# Appendix: Inferring the exchange field of a quantum-dot spin valve from its current

## 1. Readings and task

A single-level quantum dot is a model system between two ferromagnetic electrodes, a source L and a drain R, whose magnetisations enclose 90 degrees. Electrons flow from source to drain. The unit vectors $\mathbf n_L=\hat{\mathbf x}$ and $\mathbf n_R=\hat{\mathbf z}$ point along the majority spins. The drain is assumed to be completely spin-polarised.

Let $\varepsilon$ be the energy of the singly occupied level and $U$ the charging energy for a second electron. The two electrochemical potentials enter through

$$v=\mu_L-\varepsilon,\qquad w=\varepsilon-\mu_R .$$

A gate holds $w=$ 0.30 meV while $v$ is swept. The following readings were made for the exercise and rounded as data are.

| Reading | $v$ (meV) | current $I$ (pA) |
|---|---|---|
| 1 | 0.30 | 1036 |
| 2 | 0.70 | 577 |
| 3 | 2.30 | 411 |
| 4 | 2.70 | 747 |

Each current has an independent relative standard uncertainty $s=$ 0.5 %. Between readings 2 and 3 the current drops to zero at $v_0=$ 1.500 meV, with a standard uncertainty $\tau=$ 0.004 meV. The values of $v$ and $w$ in use are taken as free of error.

**Task.** Find the charging energy $U$, the tunnel couplings $\Gamma_L$ and $\Gamma_R$, and the source polarisation $p$, with their standard uncertainties.

## 2. The exchange field

The coupling of electrode $r$ to the level is independent of energy (flat band), and for majority (+) and minority (−) spins it is

$$\Gamma_{r\pm}=\Gamma_r(1\pm p_r),\qquad p_L=p,\quad p_R=1 .$$

Here $\Gamma_{r\sigma}=2\pi|t_{r\sigma}|^2\rho_{r\sigma}$ is an energy, with tunnel amplitude $t_{r\sigma}$ and density of states $\rho_{r\sigma}$; $\Gamma_{r\sigma}/\hbar$ is a rate. The premises are lowest order in the couplings and a temperature low enough for the Fermi functions to be steps, so that $\Gamma_r$ and $k_BT$ are small against $v$, $U-v$ and $w$.

An electron of spin $\sigma$ on the dot can make two virtual excursions through one electrode: it visits an empty electrode state, or an electron of opposite spin $\bar\sigma$ visits the dot. Second-order perturbation theory gives the shift

$$\delta E_\sigma=\int\frac{d\omega}{2\pi}\left[\Gamma_\sigma\frac{1-f(\omega)}{\varepsilon-\omega}+\Gamma_{\bar\sigma}\frac{f(\omega)}{\omega-\varepsilon-U}\right],$$

with principal values where a denominator vanishes. The difference between majority and minority spin is

$$B=\delta E_+-\delta E_-=-\frac{p_r\Gamma_r}{\pi}\int d\omega\left[\frac{1-f(\omega)}{\omega-\varepsilon}+\frac{f(\omega)}{\omega-\varepsilon-U}\right].$$

Take band edges at $\mu\pm D$. For the source, the first term integrates to $\ln[(D+v)/v]$ and the second to $-\ln[(D+U-v)/(U-v)]$. As $D\to\infty$ the dependence on $D$ cancels, and the sum is $\ln[(U-v)/v]$.

For the drain, the first integrand has a pole at a distance $w$ above $\mu_R$. The interval of length $2w$ centred on the pole contributes zero to the principal value. The remainder, together with the second term, gives $\ln[(w+U)/w]$. Both cases are contained in

$$B_r=\frac{p_r\Gamma_r}{\pi}\ln\left|\frac{\varepsilon-\mu_r}{\varepsilon-\mu_r+U}\right| .$$

With the abbreviations

$$\lambda=\ln\frac{v}{U-v},\qquad \ell=\ln\frac{w+U}{w}>0,$$

the two splittings are

$$B_L=\frac{p\Gamma_L}{\pi}\lambda,\qquad B_R=-\frac{\Gamma_R}{\pi}\ell .$$

Each is the energy of the majority spin minus that of the minority spin. A negative value therefore favours the majority spin. The source field changes sign at $v=U/2$, that is, at $\varepsilon-\mu_L=-U/2$.

At lowest order the shifts of the two electrodes add as matrices in spin space. Apart from a spin-independent constant, the level acquires the Hamiltonian

$$\hat h=\tfrac12\left(B_L\sigma_x+B_R\sigma_z\right).$$

## 3. Current through the blocked dot

For $0<v<U$ and $w>0$, electrons enter from the source when the dot is empty and leave to the drain. Double occupation is energetically closed. Let $P_0$ be the probability of the empty dot and $\rho$ the $2\times2$ density matrix of the occupied dot. The steady state obeys

$$0=P_0\Gamma_L(1+p\sigma_x)-\tfrac12\{\Gamma_R(1+\sigma_z),\rho\}-i[\hat h,\rho].$$

Write $\rho=\tfrac12(P_1+\mathbf s\cdot\boldsymbol\sigma)$ with $P_0+P_1=1$, and let $j=\hbar I/e$ be the current expressed as an energy, with $e>0$ and $I$ counted positive for electron flow from source to drain. The trace and the three spin components give

$$j=2\Gamma_LP_0=\Gamma_R(P_1+s_z),$$
$$0=pj-\Gamma_Rs_x-B_Rs_y,$$
$$0=B_Rs_x-\Gamma_Rs_y-B_Ls_z,$$
$$0=-\Gamma_R(s_z+P_1)+B_Ls_y .$$

The first and last lines combine to

$$j=B_Ls_y .$$

If $B_L=0$, the current is zero. The middle equations then give $s_x=s_y=0$, and the first line gives $P_0=0$ and $s_z=-P_1=-1$. The dot holds one electron with the spin that the drain rejects. This is the spin blockade. A source field perpendicular to $\mathbf n_R$ turns this spin and lifts the blockade.

For $B_L\ne0$, substitute $s_y=j/B_L$ into the second line and the result into the third:

$$s_x=\frac{j}{\Gamma_R}\left(p-\frac{B_R}{B_L}\right),\qquad
s_z=j\left[\frac{pB_R}{\Gamma_RB_L}-\frac{\Gamma_R^2+B_R^2}{\Gamma_RB_L^2}\right].$$

With $P_0=j/(2\Gamma_L)$ and $P_1=j/\Gamma_R-s_z$, normalisation yields

$$\frac1j=\frac1{2\Gamma_L}+\frac1{\Gamma_R}+\frac{\Gamma_R^2+B_R^2}{\Gamma_RB_L^2}-\frac{pB_R}{\Gamma_RB_L}.$$

Now insert the fields. In the last term $p$ cancels, and with $u=1/\lambda$ the reciprocal current is a quadratic in $u$:

$$y\equiv\frac1j=A+Ku^2+Cu,$$

$$A=\frac1{2\Gamma_L}+\frac1{\Gamma_R},\qquad
K=\frac{\Gamma_R(\pi^2+\ell^2)}{p^2\Gamma_L^2},\qquad
C=\frac{\ell}{\Gamma_L}.$$

Since $p$ enters as $p^2$, reversing the source magnetisation leaves the current unchanged. The sign of $p$ is fixed by the convention that $\mathbf n_L$ follows the majority spin.

## 4. Inversion

**Charging energy.** The current vanishes where $\lambda=0$, so $U=2v_0$. The reading gives $U=$ 3.000 meV with a standard uncertainty $2\tau=$ 0.008 meV. It follows that $\ell=$ 2.398.

**Reduced data.** Each current is converted to $y=e/(\hbar I)$, expressed in reciprocal µeV.

| Reading | $u$ | $y$ (1/µeV) |
|---|---|---|
| 1 | −0.4551 | 0.2350 |
| 2 | −0.8406 | 0.4219 |
| 3 | 0.8406 | 0.5922 |
| 4 | 0.4551 | 0.3259 |

Readings 1 and 4 lie symmetrically about $v_0$, as do readings 2 and 3. Within such a pair $u$ changes sign, and

$$\frac{y(u)+y(-u)}2=A+Ku^2,\qquad \frac{y(u)-y(-u)}{2u}=C .$$

The even part fixes $A$ and $K$ from two pairs. The odd part gives $C$ from each pair separately, which tests the model before the couplings and the polarisation are extracted. The outer pair gives $C=$ 0.09986 per µeV and the inner pair $C=$ 0.1013 per µeV. Since $\delta y=-y\,\delta I/I$, the standard uncertainty of one such value is

$$\sigma_C=\frac{s}{2|u|}\sqrt{y(u)^2+y(-u)^2},$$

or 0.0022 and 0.0022 per µeV. The two values differ by less than their combined standard uncertainty.

**Least squares.** All four readings are combined by minimising

$$\chi^2=\frac1{s^2}\sum_{i=1}^4\left(1-\frac{A+Ku_i^2+Cu_i}{y_i}\right)^2 .$$

Let $Z$ be the matrix with rows $(1,u_i^2,u_i)/y_i$, let $\theta=(A,K,C)^T$, and let $\mathbf 1$ be the column of four ones. Setting the derivatives of $\chi^2$ to zero gives

$$\theta=(Z^TZ)^{-1}Z^T\mathbf 1 .$$

The solution is $A=$ 0.1867, $K=$ 0.4531 and $C=$ 0.1006, all per µeV. The minimum is $\chi^2=$ 0.23 for one degree of freedom.

**Parameters.** The definitions of $A$, $K$ and $C$ are solved in sequence:

$$\Gamma_L=\frac{\ell}{C},\qquad
\Gamma_R=\left(A-\frac{C}{2\ell}\right)^{-1},\qquad
p=\frac1{\Gamma_L}\sqrt{\frac{\Gamma_R(\pi^2+\ell^2)}{K}} .$$

They give $\Gamma_L=$ 23.8 µeV, $\Gamma_R=$ 6.04 µeV and $p=$ 0.605. Both couplings are less than a tenth of each of the distances $v$, $U-v$ and $w$ at the four readings, in keeping with the premise of weak coupling.

## 5. How the errors carry through

**Errors of the currents.** With the weights held at their computed values, $\theta$ is linear in the $y_i$, whose standard uncertainties are $sy_i$. The covariance matrix is therefore

$$\mathrm{Cov}(\theta)=s^2(Z^TZ)^{-1}.$$

The parameter formulas are differentiated at fixed $\ell$:

$$d\ln\Gamma_L=-\frac{dC}{C},$$

$$d\ln\Gamma_R=-\Gamma_R\,dA+\frac{\Gamma_R}{2\ell}\,dC,$$

$$d\ln p=-\frac{\Gamma_R}2\,dA-\frac{dK}{2K}+\left(\frac1C+\frac{\Gamma_R}{4\ell}\right)dC .$$

Collect the three coefficients of $(dA,dK,dC)$ in a row $g$. The relative standard uncertainty caused by the currents is, to first order,

$$s\sqrt{g\,(Z^TZ)^{-1}g^T}.$$

The off-diagonal elements of the covariance matrix are included in this expression.

**Error of the blockade point.** The value of $v_0$ enters through $U$, and hence through every $u_i$ and through $\ell$. For any inferred quantity $q$, Taylor expansion gives

$$\frac{q(v_0+\tau)-q(v_0-\tau)}2=\tau\frac{dq}{dv_0}+O(\tau^3).$$

The whole inversion is accordingly repeated at $v_0\pm\tau$ with the same currents. Half the difference, taken as a magnitude, is the contribution of $v_0$. It is independent of the current errors, so the two contributions add in quadrature.

**The field strength.** The prefactor of the source field is the combination

$$\kappa=\frac{p\Gamma_L}{\pi}=\frac1\pi\sqrt{\frac{\Gamma_R(\pi^2+\ell^2)}K}.$$

Its differential follows by adding those of $\ln p$ and $\ln\Gamma_L$:

$$d\ln\kappa=-\frac{\Gamma_R}2\,dA-\frac{dK}{2K}+\frac{\Gamma_R}{4\ell}\,dC .$$

The term $dC/C$ has cancelled, because it enters $d\ln p$ and $d\ln\Gamma_L$ with opposite signs. At fixed $A$ and $K$, an error $dC$ therefore reaches $\ln\kappa$ through the term $\Gamma_R\,dC/(4\ell)$ alone.

| Quantity | value | from currents | from $v_0$ | combined |
|---|---|---|---|---|
| $\Gamma_L$ (µeV) | 23.8 | 0.37 | 1.0 | 1.1 |
| $\Gamma_R$ (µeV) | 6.04 | 0.056 | 0.0053 | 0.056 |
| $p$ | 0.605 | 0.0095 | 0.024 | 0.026 |
| $\kappa$ (µeV) | 4.59 | 0.012 | 0.014 | 0.018 |

For $\Gamma_L$ the contribution of the blockade point is more than twice that of the currents. A more precise $v_0$ therefore reduces its combined uncertainty more than an equal relative improvement of the currents does.

The relative uncertainty of $\kappa$ is less than a fifth of that of $p$. These readings determine the strength of the exchange field better than they determine its two factors.

## 6. The field recovered, and what separates its factors

With $B_L=\kappa\lambda$, the source field at readings 1 to 4 is −10.1 µeV, −5.46 µeV, 5.46 µeV and 10.1 µeV. It lies along the source magnetisation axis and reverses between readings 2 and 3, where the current vanishes.

The current itself is not symmetric about the blockade point. Since $C>0$, the reciprocal current is smaller for $u<0$, so the reading with $v<U/2$ carries the larger current of each pair. This asymmetry comes from the product of the injected polarisation and the drain field, the term $-pB_R/(\Gamma_RB_L)$.

The same term makes the inversion possible. If $w$ is increased without bound, then $\ell\to0$ and $C\to0$. The quadratic retains the two coefficients

$$A=\frac1{2\Gamma_L}+\frac1{\Gamma_R},\qquad K=\frac{\pi^2\Gamma_R}{p^2\Gamma_L^2},$$

which cannot fix the three quantities $\Gamma_L$, $\Gamma_R$ and $p$. At finite $w$ the drain field supplies the third coefficient, and with it the separation of $p$ from $\Gamma_L$.

$v$ is varied in the plot of the current, with $U=$ 3.000 meV and the fitted $\Gamma_L$, $\Gamma_R$ and $p$ held fixed; one curve is for $w=$ 0.30 meV, the other for the limit $\ell=0$. Both curves fall to zero at $v=U/2$. Without the drain field the current is symmetric about this point, whereas the fitted curve follows the readings and is higher on the side $v<U/2$.

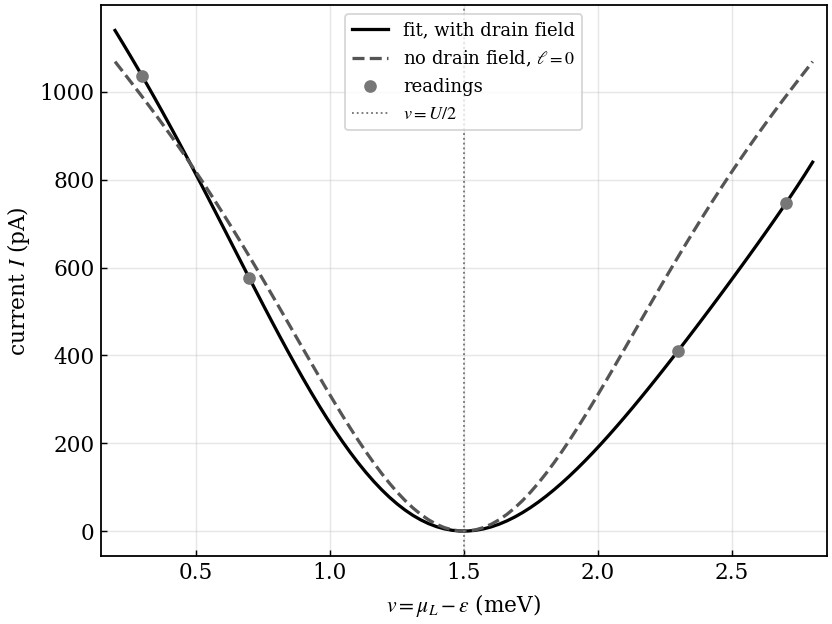

